# Correlation of ageing shift and fresh threshold under stress at a fixed gate voltage

## Statement

In an array stressed at one common gate voltage $V_g$, a transistor with a low fresh threshold $V_0$ has a larger overdrive $V_g-V_0$ than a transistor with a high one. Let the threshold shift $\Delta$ of a device be a sum of exponentially distributed steps of mean $h$, whose number is Poisson distributed. Let the mean shift at given $V_0$ be proportional to $(V_g-V_0)^g$ with $g>0$. Denote by $s_0$ the standard deviation of $V_0$, by $U$ the mean overdrive and by $m$ the mean shift of the array. Then, to leading order in $s_0/U$,

$$\operatorname{Cov}(\Delta,V_0)\simeq-\frac{g\,m\,s_0^2}{U},\tag{1}$$

and the variance of the aged threshold $V=V_0+\Delta$ is

$$\sigma^2\simeq s_0^2\left(1-\frac{g\,m}{U}\right)^2+2hm.\tag{2}$$

The first term of (2) is the fresh variance, rescaled because devices with a low threshold shift further on average. The second term is the variance added by the random number and size of the steps. The proof also gives the first corrections to both formulas and shows that they are equalities for $g=1$.

## Conventions and premises

All voltages are magnitudes. For a pMOS transistor, $V_g$ is the magnitude of the gate–source voltage during stress, $V_0$ is the magnitude of the threshold before stress, and $\Delta\ge0$ is the increase of that magnitude. The symbols $\operatorname E$, $\operatorname{Var}$ and $\operatorname{Cov}$ refer to the population of devices at one stress time. A conditional average $\operatorname E[\,\cdot\mid V_0]$ runs over the devices that have the same fresh threshold.

The results hold under four premises.

**P1. Fresh distribution.** The fresh threshold is $V_0=\bar V_0+s_0z$ with $s_0>0$. The standardised variable $z$ has mean 0 and variance 1 and is bounded, $|z|\le b$. Its third and fourth moments are $\gamma=\operatorname E[z^3]$ and $\kappa=\operatorname E[z^4]$.

**P2. Common stress.** Every device sees the same gate voltage and the same history of stress time and temperature. The mean overdrive is $U=V_g-\bar V_0$, and $bs_0<U$, so that every device has a positive overdrive.

**P3. Number of charged defects.** At given $V_0$, the number $N$ of defects charged by the stress is Poisson distributed with mean

$$\lambda(V_0)=K\,(V_g-V_0)^g,\qquad g>0.$$

The factor $K>0$ contains the dependence on time and temperature and is the same for all devices. The overdrive in this law is that of the fresh device, so the shift does not act back on $\lambda$.

**P4. Steps.** The shift is the sum $\Delta=\eta_1+\dots+\eta_N$, with $\Delta=0$ for $N=0$. The steps $\eta_i$ are independent of one another, of $N$ and of $V_0$. Each has the density $h^{-1}e^{-\eta/h}$ for $\eta\ge0$.

The conditional mean shift and the mean shift of the array are

$$\mu(V_0)=\operatorname E[\Delta\mid V_0],\qquad m=\operatorname E[\Delta]=\operatorname E[\mu].$$

Two dimensionless quantities are used throughout:

$$\varepsilon=\frac{s_0}{U},\qquad a=\frac{g\,m}{U}.$$

Order symbols refer to $\varepsilon\to0$ with $g$ and the distribution of $z$ held fixed. The expansion is in $\varepsilon$, and no condition is placed on the size of $a$.

## Proof

### Step 1. Moments of the shift at given fresh threshold

The exponential density of P4 has the moments

$$\operatorname E[\eta]=\int_0^\infty\frac{\eta}{h}e^{-\eta/h}\,d\eta=h,\qquad \operatorname E[\eta^2]=\int_0^\infty\frac{\eta^2}{h}e^{-\eta/h}\,d\eta=2h^2.$$

A sum of $N$ independent steps therefore has mean $Nh$ and variance $N\operatorname{Var}\eta$. At given $V_0$ the Poisson number $N$ has mean $\lambda$ and variance $\lambda$. Averaging $Nh$ over $N$ gives $\mu=h\lambda$. Since $V_g-V_0=U(1-\varepsilon z)$, this reads

$$\mu=m_0\,(1-\varepsilon z)^g,\qquad m_0=hKU^g,\tag{3}$$

where $m_0$ is the mean shift of the devices whose fresh threshold equals $\bar V_0$.

By the law of total variance, the variance at given $V_0$ is the mean over $N$ of the variance at fixed $N$, plus the variance over $N$ of the mean at fixed $N$:

$$\operatorname{Var}(\Delta\mid V_0)=\lambda\operatorname{Var}\eta+\lambda h^2=\lambda\operatorname E[\eta^2]=2h\mu.\tag{4}$$

The exponential form enters in the last equality. For another step distribution with mean $h$ and a finite second moment, the factor $2h$ in (4), and hence in (2), is replaced by $\operatorname E[\eta^2]/h$.

### Step 2. Separation of the defect noise and sign of the covariance

Define the defect noise $w=\Delta-\mu(V_0)$. By construction $\operatorname E[w\mid V_0]=0$. For any bounded function $f$ of the fresh threshold, averaging first at given $V_0$ yields

$$\operatorname E[w\,f(V_0)]=\operatorname E\big[f(V_0)\operatorname E[w\mid V_0]\big]=0.\tag{5}$$

The noise is thus uncorrelated with every such function, although its variance (4) depends on $V_0$. Because (4) is linear in $\mu$, its average over the array is

$$\operatorname{Var}w=\operatorname E[2h\mu]=2hm.\tag{6}$$

Equation (5) with $f=V_0-\bar V_0=s_0z$ removes the noise from the covariance:

$$\operatorname{Cov}(\Delta,V_0)=\operatorname{Cov}(\mu,V_0)=s_0\operatorname E[z\mu].\tag{7}$$

To find its sign, let $\tilde V_0$ be the fresh threshold of a second, independently drawn device. Multiplying out the product below and using the independence of the two draws gives

$$\operatorname{Cov}(\mu,V_0)=\tfrac12\operatorname E\Big[\big(\mu(V_0)-\mu(\tilde V_0)\big)\big(V_0-\tilde V_0\big)\Big].$$

For $g>0$ the function $\mu$ is strictly decreasing, so the two factors have opposite signs whenever $V_0\ne\tilde V_0$. That event has positive probability because $s_0>0$. The covariance is therefore negative for every spread admitted by P2.

### Step 3. Decomposition of the aged variance

Split $\mu$ into its mean, a part linear in $z$ and a residual $r$:

$$\mu=m-As_0z+r,\qquad A=-\frac{\operatorname E[z\mu]}{s_0}.\tag{8}$$

Averaging (8) gives $\operatorname E[r]=0$. Multiplying (8) by $z$ and averaging, with $\operatorname E[z^2]=1$, gives $\operatorname E[zr]=0$. By (7), $-A$ is the slope of the least-squares line of $\Delta$ against $V_0$, and by Step 2, $A>0$. Write $R=\operatorname E[r^2]$ for the variance of the residual.

The deviations of the shift and of the aged threshold from their means are now

$$\Delta-m=-As_0z+r+w,\qquad V-\bar V_0-m=(1-A)s_0z+r+w.$$

The variables $z$, $r$ and $w$ have zero mean and are pairwise uncorrelated: $z$ and $r$ by the choice of $A$, and $w$ with both by (5). Their variances therefore add. With (6) and (7),

$$\operatorname{Cov}(\Delta,V_0)=-As_0^2,\tag{9}$$

$$\operatorname{Var}\Delta=A^2s_0^2+R+2hm,\tag{10}$$

$$\sigma^2=s_0^2(1-A)^2+R+2hm.\tag{11}$$

No expansion has been made in (9)–(11). It remains to evaluate $A$ and $R$ for small $\varepsilon$.

### Step 4. The slope for small spread

By P1 and P2, $|\varepsilon z|\le\varepsilon b<1$. The binomial series of (3) therefore converges uniformly in $z$ and may be averaged term by term:

$$\frac{\mu}{m_0}=1-g\varepsilon z+C_2\varepsilon^2z^2-C_3\varepsilon^3z^3+O(\varepsilon^4),\tag{12}$$

$$C_2=\frac{g(g-1)}{2},\qquad C_3=\frac{g(g-1)(g-2)}{6}.$$

The linear term drops out of the average of (12), so that

$$m=m_0\left[1+C_2\varepsilon^2+O(\varepsilon^3)\right].\tag{13}$$

Multiplying (12) by $-z$ and averaging gives, by the definition of $A$,

$$As_0=m_0\left[g\varepsilon-C_2\gamma\varepsilon^2+C_3\kappa\varepsilon^3+O(\varepsilon^4)\right].\tag{14}$$

Now take the factor $g\varepsilon$ out of the bracket, eliminate $m_0$ with (13), and use $g\,m\,\varepsilon=as_0$. The coefficient of $\varepsilon^2$ in the remaining bracket is $C_3\kappa/g-C_2$, and the result is

$$A=a\left[1-\frac{g-1}{2}\,\gamma\,\varepsilon+\frac{(g-1)\big((g-2)\kappa-3g\big)}{6}\,\varepsilon^2+O(\varepsilon^3)\right].\tag{15}$$

Inserting the leading term $A\simeq a$ into (9) proves (1). The relative correction is of order $\varepsilon$ in general and of order $\varepsilon^2$ for a symmetric fresh distribution, for which $\gamma=0$.

### Step 5. The residual

From (8), $r=\mu-m+As_0z$. When (12), (13) and (14) are inserted, the terms of order 1 and of order $\varepsilon$ cancel, leaving

$$r=m_0\left[C_2\varepsilon^2\,(z^2-1-\gamma z)+O(\varepsilon^3)\right].$$

The mean square of the polynomial is

$$\operatorname E\big[(z^2-1-\gamma z)^2\big]=\kappa+1+\gamma^2-2-2\gamma^2=\kappa-1-\gamma^2.$$

Replacing $m_0$ by $m$ according to (13), and using $g\,m\,\varepsilon=as_0$ again, gives

$$R=a^2s_0^2\,\varepsilon^2\left[\frac{(g-1)^2}{4}\,(\kappa-1-\gamma^2)+O(\varepsilon)\right].\tag{16}$$

Subtracting the right side of (2) from (11) leaves

$$\sigma^2-\left[s_0^2(1-a)^2+2hm\right]=s_0^2\,(a-A)(2-a-A)+R.\tag{17}$$

By (15) and (16), at fixed $a$ this difference is of order $\varepsilon s_0^2$, and of order $\varepsilon^2s_0^2$ when $\gamma=0$. This proves (2).

For $g=1$, equation (3) is linear in $z$. Then $m=m_0$, $A=a$ and $r=0$, so (1) and (2) are equalities. ∎

## Consequences

The sign $\simeq$ below means that $A$ is replaced by $a$ and $R$ is dropped. Define

$$\beta=\frac{hU}{g\,s_0^2},\qquad\text{so that}\qquad 2hm=2\beta a\,s_0^2.\tag{18}$$

The parameter $\beta$ does not contain $K$. As the stress proceeds and $K$ grows, $a$ increases in proportion to $m$ while $\beta$ stays fixed.

### Correlation coefficient

Equation (10) becomes $\operatorname{Var}\Delta\simeq a^2s_0^2+2hm$. Dividing (1) by the standard deviations of $V_0$ and $\Delta$ gives the correlation coefficient

$$\rho\simeq-\frac{as_0}{\sqrt{a^2s_0^2+2hm}}=-\sqrt{\frac{a}{a+2\beta}}.\tag{19}$$

Its magnitude increases with the mean shift, and it is proportional to $\sqrt m$ in the limit $a\ll\beta$.

### Error of adding the variances

Treating $V_0$ and $\Delta$ as independent would give the aged variance $\sigma_{\rm ind}^2=s_0^2+\operatorname{Var}\Delta$. By (10) and (11),

$$\sigma_{\rm ind}^2-\sigma^2=2As_0^2\simeq\frac{2g\,m\,s_0^2}{U}.\tag{20}$$

Since $A>0$, this treatment overestimates the aged variance. The excess does not contain $h$: at fixed $m$, larger steps reduce $|\rho|$ but leave the excess unchanged.

### Comparison with stress at fixed overdrive

Suppose that, in place of P2, the gate voltage of each device is set to its own $V_0+U$. Then $\lambda=KU^g$ for all devices, and the distribution of $\Delta$ does not depend on $V_0$. In (9)–(11) this means $A=R=0$, so the covariance vanishes and the aged variance is $s_0^2+2hm$. Within the model, the correlation (1) is therefore produced by the common gate voltage.

### Widening or narrowing

With (18), equation (2) takes the form

$$\frac{\sigma^2}{s_0^2}\simeq(1-a)^2+2\beta a=1-2(1-\beta)\,a+a^2.\tag{21}$$

The derivative of this expression with respect to $a$ is $2(a-1+\beta)$. For $\beta\ge1$ it is positive at every $a>0$, and the distribution widens throughout the stress. For $\beta<1$ the distribution first narrows. Its variance reaches the minimum $\beta(2-\beta)s_0^2$ at $a=1-\beta$ and returns to the fresh value at $a=2(1-\beta)$.

### Estimates of the mean step

Under stress at fixed overdrive, both $\operatorname{Var}\Delta/(2m)$ and $(\sigma^2-s_0^2)/(2m)$ equal $h$. Under a common gate voltage, (10), (11) and (18) give instead

$$\frac{\operatorname{Var}\Delta}{2m}\simeq h\left(1+\frac{a}{2\beta}\right),\qquad\frac{\sigma^2-s_0^2}{2m}\simeq h\left(1-\frac{1-a/2}{\beta}\right).\tag{22}$$

The first ratio overestimates $h$, by an amount that vanishes as $m\to0$. The second underestimates $h$ for $a<2$, and its error tends to $-h/\beta$ as $m\to0$. If $V_0$ and $\Delta$ are known for each device, the term $A^2s_0^2$ can be removed from (10) by means of (9):

$$\frac{1}{2m}\left[\operatorname{Var}\Delta-\frac{\operatorname{Cov}(\Delta,V_0)^2}{s_0^2}\right]=h+\frac{R}{2m}.\tag{23}$$

By (16), the remaining error is of order $m\varepsilon^4$.

### Projection to a lower gate voltage

Let P1–P4 hold with the same $g$ and $h$ at a lower gate voltage with mean overdrive $U'<U$, and compare the two stresses at equal mean shift $m$. Then $a'=aU/U'>a$ and $\beta'=\beta U'/U<\beta$. The term $2hm$ is the same in both cases, so (2) gives

$$\sigma'^2-\sigma^2\simeq-s_0^2\,(a'-a)(2-a-a').\tag{24}$$

For $a+a'<2$ this is negative. A stress accelerated by a higher gate voltage then yields a wider distribution than the lower voltage yields at the same mean shift.

### Mismatch of a pair

Take two transistors drawn independently from the population and subjected to the same stress. Their means cancel in the difference of their aged thresholds and their variances add. The mismatch thus has mean zero and standard deviation $\sqrt2\,\sigma$.

## Numerical illustration: pMOS loads of an SRAM array

Consider the pMOS load transistors of a model SRAM array, stressed at a common $V_g$ = 1.8 V, with both loads of each cell under stress for equal times. The following model parameters are assumed, and all results below are those of the model:

- mean fresh threshold $\bar V_0$ = 0.4 V and fresh spread $s_0$ = 30 mV;
- voltage exponent $g$ = 3;
- mean step $h$ = 3 mV;
- mean shift at the end of the stress $m$ = 50 mV, which fixes $K$;
- a normal distribution for $z$, cut off at ±6 standard deviations and rescaled to unit variance, which has $\gamma=0$ and $\kappa$ = 3.00.

The mean overdrive is $U$ = 1.40 V. Hence $\varepsilon$ = 0.0214 and $\varepsilon b$ = 0.129, which is below 1 as P2 requires. The other parameters are $a$ = 0.107 and $\beta$ = 1.56, and a device carries on average $m/h$ = 16.7 charged defects. By (3), devices two standard deviations below the mean fresh threshold shift on average by 56.6 mV, and those two standard deviations above it by 43.8 mV.

The table compares the leading-order formulas with values found without expansion. The latter follow from (3), (4) and (7) by numerical integration over $z$ of $s_0z\mu$, of $(\mu-m)^2+2h\mu$ and of $(s_0z+\mu-m)^2+2h\mu$, with $m_0$ chosen so that $\operatorname E[\mu]=m$.

| Quantity | Leading order | Without expansion |
|---|---|---|
| $\operatorname{Cov}(\Delta,V_0)$ in mV² | -96.43 | -96.34 |
| $\operatorname{Var}\Delta$ in mV² | 310.33 | 310.32 |
| $\rho$ | -0.1825 | -0.1823 |
| $\sigma^2$ in mV² | 1017.47 | 1017.64 |

Equation (15) predicts a relative correction of −9.2 × 10⁻⁴ to the covariance, and the integration gives −9.2 × 10⁻⁴. Equations (15)–(17) predict a correction of 0.17 mV² to the aged variance, and the integration gives 0.17 mV².

In (2), the fresh variance of 900 mV² is reduced to 717 mV², and the defect noise adds 300 mV². The aged spread is $\sigma$ = 31.9 mV, larger than $s_0$ as (21) requires for $\beta>1$. Adding the variances as if they were independent would give 34.8 mV. For two independent loads of a cell, the standard deviation of the mismatch is 45.1 mV, where that addition would give 49.2 mV.

The two ratios in (22) are 3.10 mV and 1.17 mV. A mean step inferred from the growth of the threshold variance would thus be less than half of the assumed one. The corrected estimate (23) returns 3.00 mV.

Finally, let the same array reach the same mean shift at an assumed operating voltage of 0.9 V. Then $U'$ = 0.500 V, $a'$ = 0.300 and $\beta'$ = 0.556, and (19) gives a correlation coefficient of −0.461. Because $\beta'<1$ and $a'<2(1-\beta')$, the distribution is narrower than the fresh one, with $\sigma'$ = 27.2 mV from (24). The same mean shift of 50 mV therefore widens the threshold distribution of the model array when it is reached at 1.8 V and narrows it when it is reached at 0.9 V.

The mean shift $m$ is varied in the figure, which shows the aged spread from (2) at both gate voltages, with $s_0$ = 30 mV, $g$ = 3 and $h$ = 3 mV held fixed. At 1.8 V the distribution widens throughout the stress, though less than the sum of independent variances, $\sigma_{\rm ind}^2$, would suggest. At 0.9 V it first narrows, reaches a minimum spread of 26.9 mV at $m$ = 74.1 mV, and returns to the fresh spread at $m$ = 148 mV.

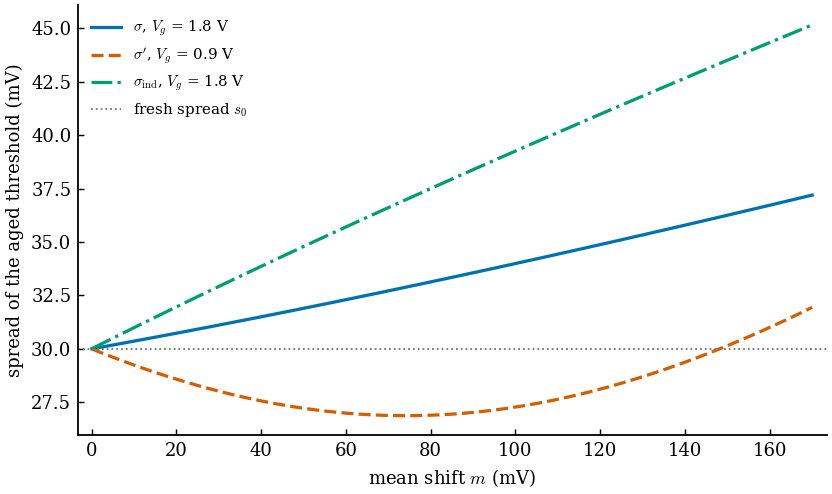

